## Apparent mass after break-up: a two-body model of BF₂⁺

An ion of mass $m_1$ and charge number $q_1$ starts at rest and is accelerated through a potential drop of magnitude $V$. In a field-free drift it turns into a fragment of mass $m_2$ and charge number $q_2$, which then enters the analysing magnet. If the change releases no kinetic energy, the magnet bends the fragment like an undisturbed ion of mass-to-charge ratio

$$M^*=\frac{m_2^2\,q_1}{m_1\,q_2^2}.$$

The smallest mechanical model with a real break-up has two bodies. It can be solved from the source to the exit of the magnet.

### Conventions and model

The elementary charge is $e>0$, charge numbers are positive, and $M=m/q$ is quoted in amu. An undisturbed ion is one that keeps its mass and charge from source to exit. Motion is nonrelativistic, and the electron mass is left out of the ion masses.

Body $a$ stands for BF and carries the charge $+e$. Body $b$ stands for F and is neutral. The symbols $a$ and $b$ also denote their masses. A massless latch holds them together, so the pair represents BF₂⁺ with mass $a+b$. The model has three stages:

1. **Gap.** A uniform electric field $V/g$ acts over a length $g$.
2. **Drift.** No field acts. The latch opens without releasing energy, and the bodies exert no force on each other afterwards.
3. **Magnet.** A uniform field $B$ is perpendicular to the velocity. The ion enters at the origin and is detected after half a turn.

### Solution

In the gap the pair has the constant acceleration $eV/[g(a+b)]$. Starting from rest, it covers the length $g$ in the time $g\sqrt{2(a+b)/(eV)}$ and leaves with speed

$$v=\sqrt{\frac{2eV}{a+b}}.$$

When the latch opens, both bodies keep this speed. The kinetic energy is therefore shared in proportion to mass, and BF⁺ carries

$$K_a=\tfrac12 a v^2=\frac{a}{a+b}\,eV.$$

In the magnet, BF⁺ turns at the angular frequency $\omega=eB/a$. Let $x$ be the entry direction and $y$ the direction towards which the ion is bent. Then

$$\dot x=v\cos\omega t,\qquad \dot y=v\sin\omega t.$$

At $t=\pi/\omega$ the ion is back at $x=0$, at a distance from the entrance of

$$D=\int_0^{\pi/\omega}v\sin\omega t\,dt=\frac{2v}{\omega}=\frac{2av}{eB}.$$

The neutral F feels no magnetic force and continues straight ahead.

The mass scale of the magnet comes from undisturbed ions. An ion of mass $m$ and charge number $q$ has speed $\sqrt{2qeV/m}$ and lands at

$$D(M)=\frac{2}{B}\sqrt{\frac{2MV}{e}},\qquad\text{so that}\qquad M=\frac{eB^2D^2}{8V}.$$

Inserting the landing distance of the fragment gives its apparent mass:

$$M^*=\frac{eB^2}{8V}\,\frac{4a^2}{e^2B^2}\,\frac{2eV}{a+b}=\frac{a^2}{a+b}.$$

The gap length, the voltage and the magnetic field have cancelled. The result can also be written $M^*=a\,K_a/(eV)$: the mass of BF⁺ is reduced by the fraction of the full energy that it carries.

### Numbers

Take $m_\mathrm{B}=$ 11.009 amu, $m_\mathrm{F}=$ 18.998 amu and $V=$ 40 kV. The exit slit of the model magnet lies at an assumed distance $D_0=$ 1 m from the entrance. The last column gives the field that brings each ion to this slit.

| Ion entering the magnet | Kinetic energy (keV) | $M$ or $M^*$ (amu) | Field (T) |
|---|---:|---:|---:|
| BF₂⁺, undisturbed | 40 | 49.005 | 0.403 |
| BF⁺, formed in the source | 40 | 30.007 | 0.315 |
| F⁺, formed in the source | 40 | 18.998 | 0.251 |
| BF⁺, formed in the drift | 24.5 | 18.374 | 0.247 |

The two kinds of BF⁺ have the same mass and charge but different momenta, so they appear at different places on the mass scale. With the magnet set for BF₂⁺, the drift-formed BF⁺ lands 0.612 m from the entrance and misses a narrow slit at $D_0$. With the magnet set for $M^*$, it reaches the slit with less energy than an undisturbed singly charged ion.

### Comparison with the general statement

For arbitrary masses and charge numbers, the same three stages give

$$v^2=\frac{2q_1eV}{m_1},\qquad D=\frac{2m_2v}{q_2eB},$$

and hence

$$M^*=\frac{eB^2D^2}{8V}=\frac{m_2^2q_1}{m_1q_2^2}.$$

Setting $m_1=a+b$, $m_2=a$ and $q_1=q_2=1$ returns $a^2/(a+b)$, the result of the two-body model.

The exponents have separate origins. The factor $q_1/m_1$ comes from the speed gained in the gap. The factor $(m_2/q_2)^2$ comes from the bending of the fragment, because $M$ is proportional to $D^2$.

A one-body case isolates the charge numbers. If an ion changes charge but keeps its mass $m$, then $M^*=mq_1/q_2^2$. A B²⁺ ion that captures an electron in the drift and enters the magnet as B⁺ thus has $M^*=2m_\mathrm{B}=$ 22.018 amu.

### Releasing energy at the latch

The model also shows what the condition of zero release does. Let the latch convert stored energy $\varepsilon$ into kinetic energy of the two bodies, measured in their centre-of-mass frame, and let them separate along the beam axis. Momentum conservation gives F the recoil speed $au/b$ when BF⁺ has the recoil speed $u$. Energy conservation then requires

$$\frac{a u^2}{2}+\frac{b}{2}\left(\frac{au}{b}\right)^2=\varepsilon,
\qquad
u=\sqrt{\frac{2\varepsilon b}{a(a+b)}}.$$

The fragment enters the magnet with speed $v+u$ if it is emitted forwards and $v-u$ if it is emitted backwards, where $u<v$ is assumed. Since the apparent mass is proportional to the square of the speed,

$$M_\pm=\frac{a^2}{a+b}\,(1\pm\rho)^2,\qquad
\rho=\frac{u}{v}=\sqrt{\frac{\varepsilon b}{a\,eV}}.$$

At $\varepsilon=0$ both values merge into $M^*$. For $\varepsilon>0$ half their separation is

$$\frac{M_+-M_-}{2}=2M^*\rho,$$

which falls as $V^{-1/2}$ at fixed $\varepsilon$.

For an assumed release of 1 eV, the model gives $M_-=$ 18.228 amu and $M_+=$ 18.521 amu. Both lie below the value for F⁺ formed in the source.

The two apparent masses split steeply at small $\varepsilon$ and more slowly as the release grows, shown here for BF⁺ formed in the drift at $V=$ 40 kV. The forward branch $M_+$ meets the value for source-formed F⁺ at a release of 17.9 eV, while $M_-$ moves away from it.

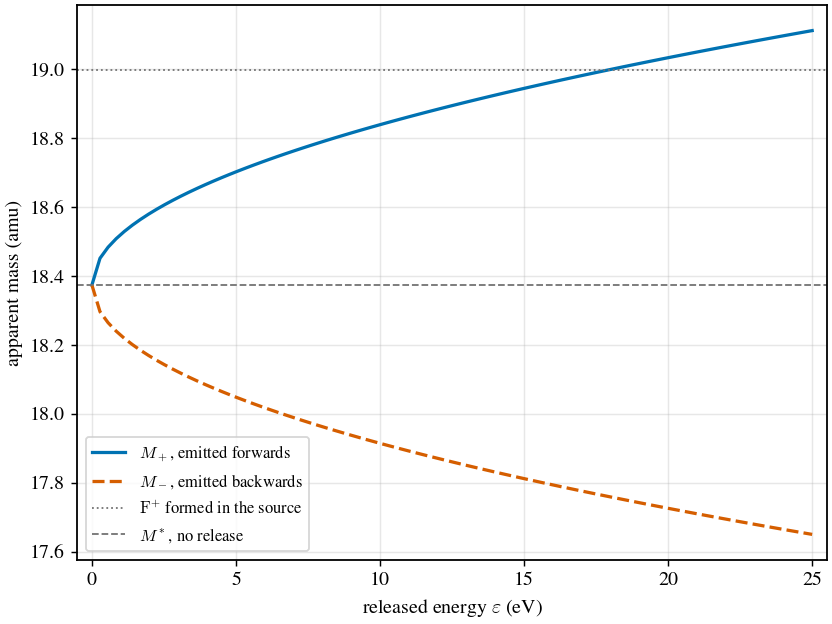

The corresponding positions decide whether a slit can separate these ions. With the magnet set for $M^*$, the two fragment rays land at $D_0(1\pm\rho)$, that is, 3.98 mm on either side of the slit centre. Source-formed F⁺ lands 16.8 mm beyond the centre. For ideal rays entering on the axis, a slit whose half-width lies between these two distances passes both fragment rays and stops F⁺.